Halogen leverage on the composition of a codeposited Si–Ge film

Problem. An ideal solid solution is in equilibrium with ideal gases ACl_m, BCl_n, H₂ and HCl at fixed temperature. Find how HCl sets its composition, then treat the limits and crossovers for SiCl₂ and GeCl₄.

1. General law

The reaction for A is ACl_m + (m/2)H₂ = A(alloy) + m HCl; B follows with n. Let p° be the standard pressure and h = p_HCl/(p_H₂ p°)^(1/2). Mass action gives

x_A = K_A (p_ACl_m/p°)/h^m,  x_B = K_B (p_BCl_n/p°)/h^n.

With K = K_A/K_B and q = p_ACl_m/p_BCl_n, division gives

x_A/x_B = y = K q h^(n−m).

At fixed q, HCl shifts the composition if and only if m ≠ n, and more HCl enriches the element whose chloride has fewer Cl atoms.

The ratio q is held, not both chloride pressures. Since x_A + x_B = 1, two fixed chloride pressures already determine h: the sum of the two expressions falls steadily with h and equals 1 once.

2. Dimensional analysis for Si–Ge

Here A = Si, m = 2, B = Ge, n = 4, so

y = K q p_HCl²/(p_H₂ p°),  x_Si = y/(1 + y).

K, q and the two pressure ratios p_HCl/p° and p_H₂/p° act on composition through the single group y. Multiplying p_HCl and p_H₂ by λ at fixed q multiplies y by λ.

3. Limits

Small y (small K, q or p_HCl; large p_H₂): x_Si = y − y² + …
Large y (the opposite limits): x_Si = 1 − 1/y + 1/y² − …

The condition x_Si + x_Ge = 1 fixes the chloride level:

p_GeCl₄ = p° h⁴/[K_Ge(1 + y)],  p_SiCl₂ = q p_GeCl₄.

Small y: p_GeCl₄ ≈ (p° h⁴/K_Ge)(1 − y).
Large y: p_GeCl₄ ≈ [p° h²/(K_Si q)](1 − 1/y).

At fixed q and p_H₂, the required chloride pressure thus changes from a fourth-power to a second-power law in p_HCl.

4. Crossovers

All lie at y = 1, where x_Si = 1/2. With the other parameters fixed:

p_HCl* = [p° p_H₂/(K q)]^(1/2)
p_H₂* = K q p_HCl²/p°
q* = 1/(K h²)
K* = 1/(q h²)

The leverage is ∂x_Si/∂ln p_HCl = 2x_Si(1 − x_Si), with maximum 1/2 at the crossover.

5. Numbers

The model uses assumed constants K_Si = 1 and K_Ge = 100, so K = 0.0100. Conditions: p° = 100000 Pa, p_H₂ = 10000 Pa, q = 10000. The results belong to this model.

The crossover at y = 1, where x_Si = 1/2, is seen by plotting x_Si against p_HCl for three values of q, with K = 0.0100, p_H₂ = 10000 Pa and p° = 100000 Pa held fixed. Each curve rises from nearly pure Ge to nearly pure Si and is steepest at the crossover on this logarithmic pressure axis. A tenfold larger q moves the curve to lower p_HCl by a factor of 3.16 without changing its shape.

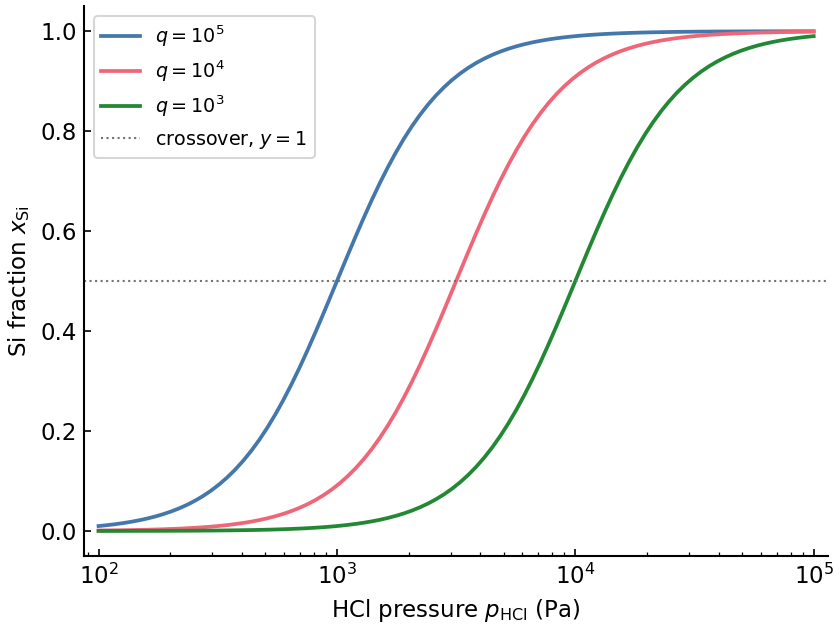

The HCl crossover is p_HCl* = 3160 Pa, with p_GeCl₄ = 0.0500 Pa and p_SiCl₂ = 500 Pa.

Below it, p_HCl = 1000 Pa:
y = 0.100; x_Si = 0.0909; two-term value 0.0900
p_GeCl₄ = 9.09 × 10⁻⁴ Pa; p_SiCl₂ = 9.09 Pa

Above it, p_HCl = 10000 Pa:
y = 10; x_Si = 0.909; value through 1/y² 0.910
p_GeCl₄ = 0.909 Pa; p_SiCl₂ = 9090 Pa

Starting from the lower HCl pressure and changing one other parameter at a time, the crossover lies at p_H₂* = 1000 Pa, q* = 1.00 × 10⁵ or K* = 0.100.

Answer: x_Si/x_Ge = K (p_SiCl₂/p_GeCl₄) p_HCl²/(p_H₂ p°), with the total chloride pressure adjusted to keep the film in equilibrium.